# Gate length and the frequency of lowest noise in a silicon transistor

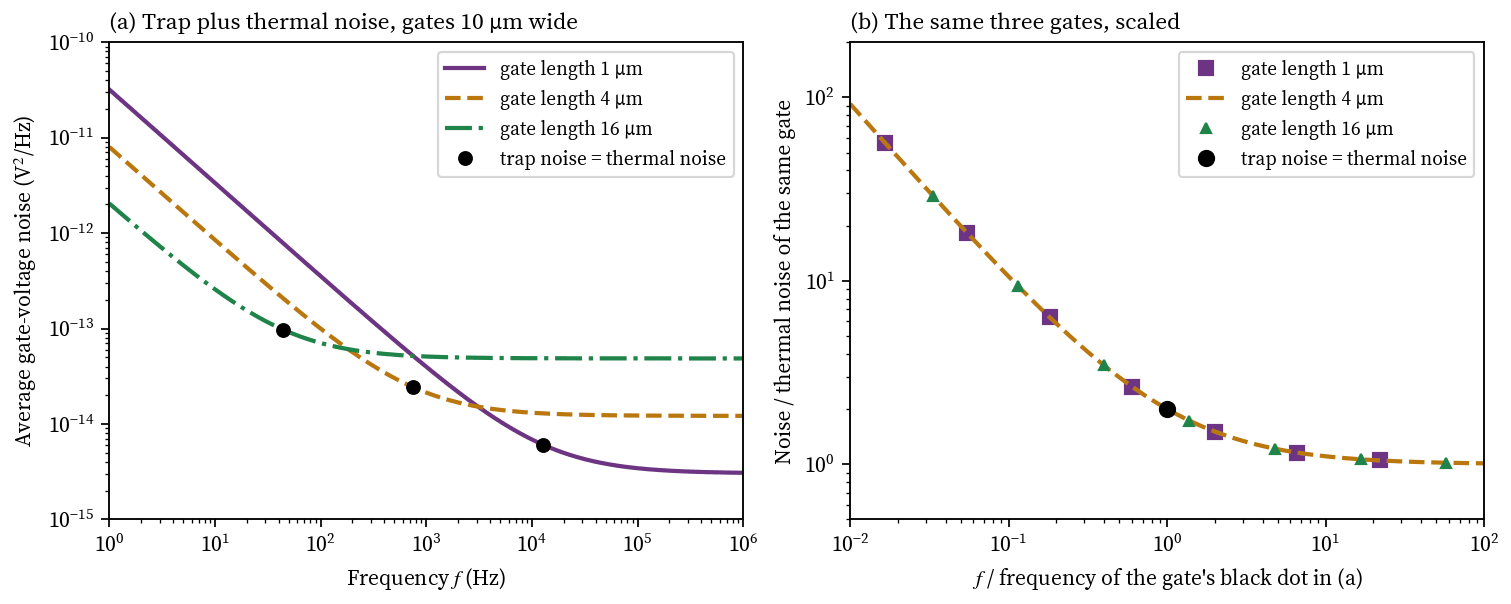

**Figure 1. Calculated gate-voltage noise for three gate lengths at a fixed width of 10 µm.** (a) Sum of the noise from electrons tunnelling in and out of oxide traps and the thermal noise of the channel, expressed as an equivalent noise at the gate. Black dots mark where the two contributions are equal. (b) The same spectra, with frequency divided by that of each gate's black dot and noise divided by each gate's own thermal noise. The model describes an n-channel silicon transistor at 300 K with a 10 nm SiO₂ oxide, biased 0.5 V above threshold with 0.05 V at the drain. Traps are independent and uniform in depth, with a density of $10^{17}$ cm⁻³ eV⁻¹. They exchange electrons with the channel at all relevant energies and without a thermal capture barrier. The spectra are averages over many devices.

Each of the three gates is the quietest in one part of the spectrum (Fig. 1a). At 1 Hz the order from quiet to noisy is 16, 4, 1 µm; at 1 MHz it is reversed. The 4 µm gate is quietest between the crossing of the orange and green curves and that of the orange and purple curves. This exchange of rank follows from two opposite dependences on length. Lengthening the gate adds traps in proportion to its area, but the voltage shift caused by each trapped electron falls as the inverse of the area. Since independent contributions add as squares, the trap noise falls as $1/L$, where $L$ is the gate length. The thermal noise referred to the gate rises as $L$, because a longer channel converts gate voltage into current less effectively: its thermal current noise falls as $1/L$, but the square of its transconductance falls as $1/L^2$. The total is therefore

$$S(f,L)=\frac{a(f)}{L}+bL,$$

where $f$ is the frequency, $a(f)$ contains the trap spectrum and $b$ sets the thermal noise. At a fixed frequency this sum is smallest when its two terms are equal. A black dot thus marks more than a change of slope: at that frequency, its gate has the best of all possible lengths for this width, not merely the best of the three drawn. The same expression makes two gates of lengths $L_1$ and $L_2$ equally noisy when $a(f)=bL_1L_2$, which is the condition for the dot of a gate of length $\sqrt{L_1L_2}$. For 1 and 16 µm this length is 4 µm, and the purple and green curves indeed cross directly above the orange curve's dot. Their height there is $(4+1/4)/2\approx2.1$ times that of the dot, the penalty for a gate four times too short or four times too long. At the crossings between neighbouring lengths, the mismatch is only a factor of two and the penalty is $(2+1/2)/2=1.25$. Between the outermost dots, selecting the quietest of these three gates therefore costs at most 25% in noise power compared with a gate made to the ideal length.

The scaled spectra show how to judge a gate from its own noise (Fig. 1b). The purple squares and green triangles fall on the orange dashed curve, so the three gates share one spectral shape to within the resolution of the plot. The height on this common curve tells whether a different length would be quieter at the chosen frequency. Above 2, traps dominate and a longer gate is better; below 2, thermal noise dominates and a shorter one is better. If the height is $R$, the trap noise is $R-1$ times the thermal noise, and the best length is $\sqrt{R-1}$ times the present one. Where the curve passes through 10, for example, the gate should be three times longer. Adjusting the length in this way at every frequency would follow the line of dots in Fig. 1a. From the green dot to the purple one, the noise falls by a factor of 16 while the frequency rises by a factor of about 290, which gives a slope of $-\ln16/\ln290\approx-0.49$. The lowest noise attainable through length alone thus falls roughly as $f^{-1/2}$, although the trap noise of any one gate falls nearly as $1/f$. Width offers no comparable trade-off: at the same bias voltages, doubling it halves both contributions and leaves the dots at the same frequencies, at the price of more area, capacitance and current. The frequencies at which the preferred length changes depend on oxide quality. The assumed trap density is on the high side for a good thermal oxide, and a tenfold reduction would move the dots and crossings to frequencies about ten times lower. The rule for choosing the length would remain, since it rests on the $1/L$ and $L$ dependences and not on the exact form of the trap spectrum.